Dear colleague,

The amplitude for scattering a Dirac electron off a static potential has the Schrödinger form, with the total energy $E$ in the prefactor in place of the mass $m$.

## Conventions and statement

I set $\hbar=c=1$ and write $H=H_0+V$, with $H_0=\boldsymbol\alpha\cdot\hat{\mathbf p}+\beta m$ and $\hat{\mathbf p}=-i\nabla$. The Hermitian, traceless $4\times4$ matrices obey $\{\alpha_i,\alpha_j\}=2\delta_{ij}$, $\{\alpha_i,\beta\}=0$ and $\beta^2=1$. The potential energy $V(\mathbf r)$ is real and bounded, multiplies the unit matrix, and vanishes for $r>R$. The energy $E>m$ includes the rest energy; the wave number is $k=\sqrt{E^2-m^2}$ and the speed is $v=k/E$.

The matrix $h(\mathbf q)=\boldsymbol\alpha\cdot\mathbf q+\beta m$ has zero trace and the square $E_q^2=q^2+m^2$, so its eigenvalues are $\pm E_q$, each twice. I take its two positive-energy spinors $u_s(\mathbf q)$ orthonormal, with $u^\dagger u=1$. The projectors on the two signs of the energy are

$$\Lambda_\pm(\mathbf q)=\frac12\left[1\pm\frac{h(\mathbf q)}{E_q}\right],\qquad \Lambda_+(\mathbf q)=\sum_s u_s(\mathbf q)u_s^\dagger(\mathbf q).\tag{1}$$

The incident wave is $\phi=e^{i\mathbf p\cdot\mathbf r}u$, with $\mathbf p=k\mathbf n_0$ and $u=u_s(\mathbf p)$. Your detector lies in the direction $\mathbf n=\mathbf r/r$, and I abbreviate $\mathbf p'=k\mathbf n$ and $u'=u_{s'}(\mathbf p')$. The amplitude $M_{s's}$ is defined by the behaviour of the scattering state at large $r$:

$$\psi\to\phi+\frac{e^{ikr}}{r}\sum_{s'}M_{s's}\,u'.\tag{2}$$

The three results to be proved are the Lippmann-Schwinger equation, its kernel and the amplitude:

$$\psi=\phi+G_0V\psi,\qquad G_0=(E-H_0+i0)^{-1},\tag{3}$$

$$G_0(\mathbf r)=-(E+\boldsymbol\alpha\cdot\hat{\mathbf p}+\beta m)\frac{e^{ikr}}{4\pi r},\tag{4}$$

$$M_{s's}=-\frac{E}{2\pi}\,u'^\dagger\,T(\mathbf p',\mathbf p)\,u.\tag{5}$$

Here $G_0$ acts by convolution with $G_0(\mathbf r)$. I assume that $1-G_0V$ is invertible on the square-integrable spinors in the ball $r\le R$, and define $T=V(1-G_0V)^{-1}$. Equation (3) then gives $V\psi=T\phi$. Where the geometric series converges, it is the Born series $T=V+VG_0V+\dots$ The $4\times4$ matrix in (5) is

$$T(\mathbf p',\mathbf p)=\int d^3r\;e^{-i\mathbf p'\cdot\mathbf r}\,T\,e^{i\mathbf p\cdot\mathbf r}.$$

## First derivation: the stationary equation in position space

**The kernel.** The anticommutation rules give $H_0^2=-\nabla^2+m^2$, and therefore

$$(E-H_0)(E+H_0)=\nabla^2+k^2.$$

The function $g=-e^{ikr}/(4\pi r)$ satisfies $(\nabla^2+k^2)g=\delta^3(\mathbf r)$, because $d^2(rg)/dr^2=-k^2rg$ for $r>0$ and the flux $4\pi r^2\,dg/dr$ through a small sphere tends to 1. Hence $(E+H_0)g$ is a Green function of $E-H_0$. Carrying out the derivative gives

$$(E+H_0)g=-\left[E+\beta m+\left(k+\frac ir\right)\boldsymbol\alpha\cdot\mathbf n\right]\frac{e^{ikr}}{4\pi r}.\tag{6}$$

Since $dk/dE=E/k>0$, replacing $E$ by $E+i\eta$ with small $\eta>0$ gives $k$ a positive imaginary part. Expression (6) then decays exponentially and is the kernel of $(E+i\eta-H_0)^{-1}$. The limit $\eta\to0^+$ proves (4).

**The integral equation.** The stationary Dirac equation reads $(E-H_0)\psi=V\psi$, while $(E-H_0)\phi=0$. The difference $w=\psi-\phi-G_0V\psi$ is therefore annihilated by $E-H_0$, and hence by $\nabla^2+k^2$.

I require each component of the scattered wave to obey the Sommerfeld radiation condition, $r(\partial_r-ik)(\psi-\phi)\to0$. The term $G_0V\psi$ obeys it too, since it superposes outgoing waves from sources within $r\le R$. By Sommerfeld's uniqueness theorem, a solution of the Helmholtz equation in all space that obeys the radiation condition vanishes. Thus $w=0$, which is (3).

**The amplitude.** For a source point with $r'\le R$ we have $|\mathbf r-\mathbf r'|=r-\mathbf n\cdot\mathbf r'+O(R^2/r)$. When $r$ is much larger than each of $R$, $kR^2$ and $1/k$, equation (6) becomes

$$G_0(\mathbf r-\mathbf r')\to-\frac{e^{ikr}}{4\pi r}\,\bigl[E+h(\mathbf p')\bigr]\,e^{-i\mathbf p'\cdot\mathbf r'}.$$

The momentum $\mathbf p'$ has length $k$, so by (1) the bracket equals $2E\Lambda_+(\mathbf p')=2E\sum_{s'}u'u'^\dagger$. Inserting this in (3) gives

$$\psi-\phi\to-\frac{E}{2\pi}\,\frac{e^{ikr}}{r}\sum_{s'}u'\;u'^\dagger\!\int d^3r'\,e^{-i\mathbf p'\cdot\mathbf r'}\,V(\mathbf r')\psi(\mathbf r').$$

With $V\psi=T\phi$ the integral is $T(\mathbf p',\mathbf p)u$, and comparison with (2) proves (5).

The free Schrödinger operator $(k^2+\nabla^2)/2m$ has the Green function $2mg$. The same far-field step then gives the amplitude $-(m/2\pi)T_{\rm S}(\mathbf p',\mathbf p)$, where $T_{\rm S}$ is built from $2mg$. In the Dirac far field, $2E\Lambda_+$ takes the place of $2m$.

**What you count.** The probability current is $\psi^\dagger\boldsymbol\alpha\psi$. Taking $\{\boldsymbol\alpha,h(\mathbf q)\}=2\mathbf q$ and $\{\beta,h(\mathbf q)\}=2m$ between positive-energy spinors of the same momentum yields

$$u_{s'}^\dagger\boldsymbol\alpha\,u_s=\frac{\mathbf q}{E_q}\,\delta_{s's},\qquad u_{s'}^\dagger\beta\,u_s=\frac{m}{E_q}\,\delta_{s's}.\tag{7}$$

The incident flux is thus $v$, and the radial flux of the scattered wave is $v\sum_{s'}|M_{s's}|^2/r^2$. If your detector does not resolve spin, it measures $d\sigma/d\Omega=\sum_{s'}|M_{s's}|^2$.

## Second derivation: time evolution in momentum space

I now use the free states $|\mathbf q s\rangle=e^{i\mathbf q\cdot\mathbf r}u_s(\mathbf q)$, normalised by $\langle\mathbf q s'|\mathbf p s\rangle=(2\pi)^3\delta^3(\mathbf q-\mathbf p)\delta_{s's}$. Each plane wave stands for a component of a smooth wave packet, and limits in time are taken on the packet.

**The integral equation.** The scattering state is the one that coincides with free motion in the remote past:

$$\psi=\lim_{t\to-\infty}e^{iHt}e^{-iH_0t}\phi.$$

By Abel's theorem this limit, if it exists, equals the limit for $\eta\to0^+$ of the average

$$\psi_\eta=\eta\int_{-\infty}^0dt\;e^{\eta t}e^{i(H-E)t}\phi=i\eta\,(E+i\eta-H)^{-1}\phi.$$

Put $z=E+i\eta$. Then $(z-H)\psi_\eta=i\eta\phi=(z-H_0)\phi$, which rearranges to $(z-H_0)(\psi_\eta-\phi)=V\psi_\eta$. Since $H_0$ is self-adjoint and $z$ is not real, $z-H_0$ has an inverse. Applying it and letting $\eta\to0^+$ gives (3).

**The kernel.** The free states of both signs of the energy form a complete set. In momentum space the inverse is therefore

$$\frac{\Lambda_+(\mathbf q)}{z-E_q}+\frac{\Lambda_-(\mathbf q)}{z+E_q}=\frac{z+h(\mathbf q)}{\kappa^2-q^2},\qquad \kappa^2=z^2-m^2.\tag{8}$$

I choose the root with $\operatorname{Im}\kappa>0$. Because $\operatorname{Im}\kappa^2=2E\eta>0$, this root tends to $+k$. In the Fourier transform of (8), the numerator comes outside the integral as $z+H_0$. Integration over angles reduces the rest to

$$\int\frac{d^3q}{(2\pi)^3}\frac{e^{i\mathbf q\cdot\mathbf r}}{\kappa^2-q^2}=\frac{1}{4\pi^2ir}\int_{-\infty}^{\infty}\frac{q\,e^{iqr}\,dq}{\kappa^2-q^2}=-\frac{e^{i\kappa r}}{4\pi r}.$$

In the last step Jordan's lemma lets me close the contour in the upper half plane, where the pole $q=\kappa$ has the residue $-e^{i\kappa r}/2$. The limit $\eta\to0^+$ gives (4).

**The transition amplitude.** The state at time $t$ is $\Psi(t)=e^{-iEt}\psi$. Its coefficients $b(t)=e^{iE_qt}\langle\mathbf q s'|\Psi(t)\rangle$ obey

$$i\,\frac{db}{dt}=e^{i(E_q-E)t}\,\mathcal T_{s's},\qquad \mathcal T_{s's}=\langle\mathbf q s'|V|\psi\rangle=u_{s'}^\dagger(\mathbf q)\,T(\mathbf q,\mathbf p)\,u.$$

Integration over all times, starting from $b(-\infty)=\langle\mathbf q s'|\mathbf p s\rangle$, gives

$$b(+\infty)=(2\pi)^3\delta^3(\mathbf q-\mathbf p)\,\delta_{s's}-2\pi i\,\delta(E_q-E)\,\mathcal T_{s's}.$$

For a final state of negative energy the same steps produce $\delta(E_q+E)$, which vanishes. The final free wave is thus $\sum_{s'}\int d^3q\,(2\pi)^{-3}\,b(+\infty)|\mathbf q s'\rangle$. With $d^3q=qE_q\,dE_q\,d\Omega$, the energy integral leaves a superposition of the states $|k\mathbf n,s'\rangle$ over directions, with the weight

$$S_{s's}(\mathbf n)=\delta^2(\mathbf n-\mathbf n_0)\,\delta_{s's}-\frac{ikE}{4\pi^2}\,\mathcal T_{s's}.\tag{9}$$

**The scattering amplitude.** For a smooth weight $A$, one integration by parts in the cosine of the angle between $\mathbf n'$ and $\mathbf n$ gives, at large $r$,

$$\int d\Omega'\,A(\mathbf n')\,e^{ik\mathbf n'\cdot\mathbf r}\to\frac{2\pi}{ikr}\left[e^{ikr}A(\mathbf n)-e^{-ikr}A(-\mathbf n)\right].$$

In a packet at late times the first term has a stationary phase at $r=vt$, while the second has none and dies away. The outgoing wave is therefore $(2\pi/ikr)\,e^{ikr}\sum_{s'}S_{s's}u'$. The delta function in (9) supplies the outgoing part of $\phi$ itself, and the remainder is the scattered wave of (2):

$$M_{s's}=\frac{2\pi}{ik}\left(-\frac{ikE}{4\pi^2}\right)\mathcal T_{s's}=-\frac{E}{2\pi}\,\mathcal T_{s's}.$$

This is (5), including its phase. On this route $E$ enters through the density of states, $k^2\,dk/dE=kE$, for which the Schrödinger dispersion gives $km$.

Equation (9) now reads $S=1+(ik/2\pi)M$. If $S$ is unitary, the forward element of $S^\dagger S=1$ gives the optical theorem for the total cross section $\sigma$:

$$\operatorname{Im}M_{ss}(\mathbf n_0)=\frac{k\sigma}{4\pi}.\tag{10}$$

## What each route assumes

**Both routes** take the one-particle Dirac equation with $E>m$ and a fixed, real potential, so the scattering is elastic and the target does not recoil. Both take $V$ bounded and of finite range, and $1-G_0V$ invertible. Neither uses spherical symmetry or the convergence of the Born series, because $T$ is defined by an inverse. The prefactor in (5) belongs to the normalisation $u^\dagger u=1$; for spinors of squared norm $2E$ it becomes $-1/4\pi$.

**The first route** postulates the radiation condition and relies on the uniqueness theorem for the Helmholtz equation. It reads the amplitude from the wave at distances much larger than $R$, $kR^2$ and $1/k$. It needs neither time evolution nor an expansion in free states.

**The second route** postulates free motion in the remote past. The outgoing wave is then a consequence, since the sign of $\eta$ selects the pole at $+k$. This route assumes that the limits $t\to\pm\infty$ exist on packets and may be exchanged with the integral over the packet, and that $\mathcal T_{s's}$ is smooth in energy and direction. It also uses the completeness of the free states. Those of negative energy receive no final amplitude, but they belong to (8) and so enter $T$ from second order on. Unitarity of $S$ is a further premise, needed for (10) and not for (5).

## A model of your cluster

I represent the mean inner potential by a spherical square well, $V=-V_0$ for $r<R$, with an assumed depth of 10 eV and an assumed radius of 1 nm. The numbers below belong to this model, for electrons of kinetic energy 200 keV.

To first order in $V_0$, $T(\mathbf p',\mathbf p)$ is the Fourier transform of the well:

$$T^{(1)}=-4\pi V_0R^3\,\frac{j_1(x)}{x},\qquad x=|\mathbf p'-\mathbf p|R=2kR\sin\frac\theta2.$$

Here $\theta$ is the scattering angle, and the spherical Bessel functions are $j_0=\sin x/x$ and $j_1=(\sin x-x\cos x)/x^2$. Equation (5) gives

$$M^{(1)}_{s's}=2EV_0R^3\,\frac{j_1(x)}{x}\,u'^\dagger u.$$

In the forward direction $j_1/x\to1/3$, so the amplitude with unchanged spin is $M^{(1)}(0)=2EV_0R^3/3$. The first zero lies at $x_1=$ 4.493, the first positive root of $\tan x=x$.

By (1) and (7), the sum over final spins is, for either initial spin,

$$\sum_{s'}|u'^\dagger u|^2=u^\dagger\Lambda_+(\mathbf p')\,u=\frac12\left(1+\frac{m^2+k^2\cos\theta}{E^2}\right)=1-v^2\sin^2\frac\theta2.$$

With $d\Omega=2\pi x\,dx/(kR)^2$, the total cross section in lowest order is

$$\sigma_1=8\pi\left(\frac{V_0R^2}{v}\right)^2\int_0^{2kR}\frac{j_1^2(x)}{x}\left[1-\left(\frac{vx}{2kR}\right)^2\right]dx.$$

Since $j_1^2/x=-\tfrac14\,d(j_0^2+j_1^2)/dx$, the first term of the integral tends to $1/4$ for large $kR$. The second is of order $\ln(kR)/(kR)^2$, because $j_1^2$ falls as $1/x^2$. Hence $\sigma_1\to2\pi(V_0R^2/v)^2$, and at your energy this limit agrees with the full integral within one part in a million. Equation (10), taken at second order in $V_0$, then gives $\operatorname{Im}M^{(2)}(0)=k\sigma_1/4\pi$.

The sum over final spins that leads to $\sigma_1$ gives $d\sigma/d\Omega=\sum_{s'}|M^{(1)}_{s's}|^2$, which I plot against $\theta$ for $V_0=$ 10 eV, $R=$ 1 nm and a kinetic energy of 200 keV, together with the Schrödinger result at the same $k$. Both curves have the same zeros, the first at 1.79 mrad, and most of the scattering falls inside this angle. The spin factor is practically 1 at such small angles, so the Dirac curve lies higher by the constant factor $(E/m)^2=$ 1.94.

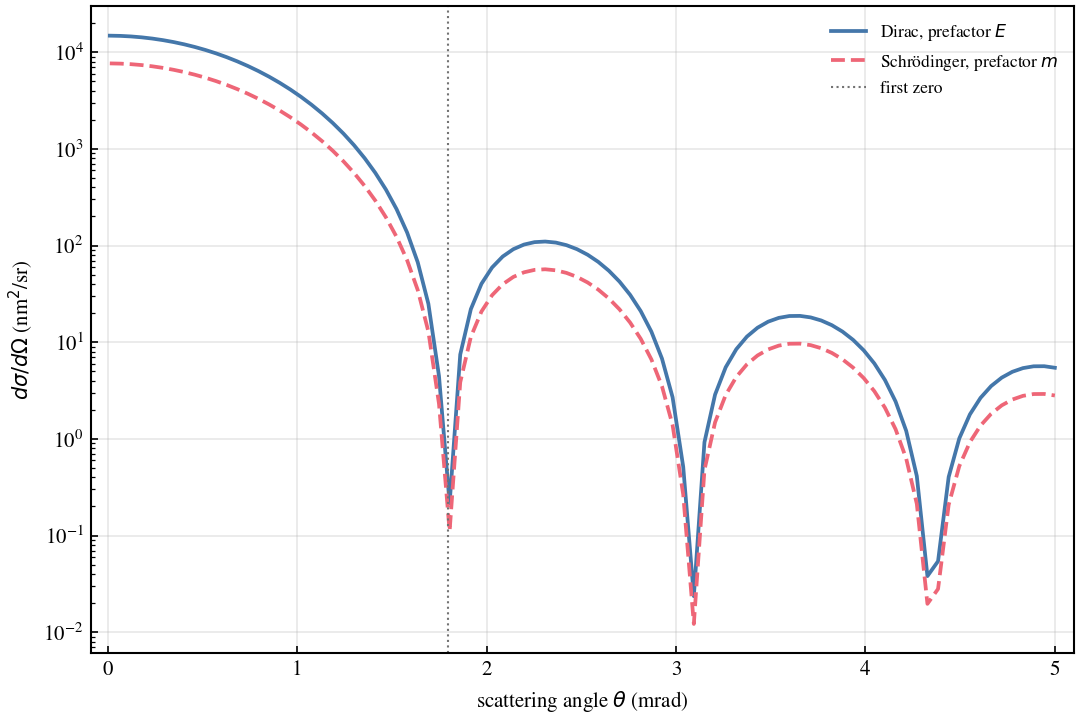

With $\hbar$ and $c$ restored, the values are:

| Quantity | Formula | Value |
|---|---|---|
| Total energy over rest energy | $E/mc^2$ | 1.39 |
| Speed | $v/c$ | 0.695 |
| Size parameter | $kR$ | 2510 |
| Largest of the three far-field lengths | $kR^2$ | 2510 nm |
| First-order forward amplitude | $2EV_0R^3/3\hbar^2c^2$ | 122 nm |
| Its Schrödinger counterpart | $2mV_0R^3/3\hbar^2$ | 87.5 nm |
| Angle of the first zero | $2\arcsin(x_1/2kR)$ | 0.00179 rad |
| Cross section $\sigma_1$ | $2\pi(V_0R^2/\hbar v)^2$ | 0.0334 nm² |
| $\operatorname{Im}M^{(2)}(0)/M^{(1)}(0)$ | $3V_0R/4\hbar v$ | 0.0547 |

At first order, the forward intensity exceeds the Schrödinger value by the factor $(E/mc^2)^2=$ 1.94. If you converted the first-order forward amplitude of this well into a depth with $m$ in the prefactor, you would obtain 13.9 eV instead of 10 eV.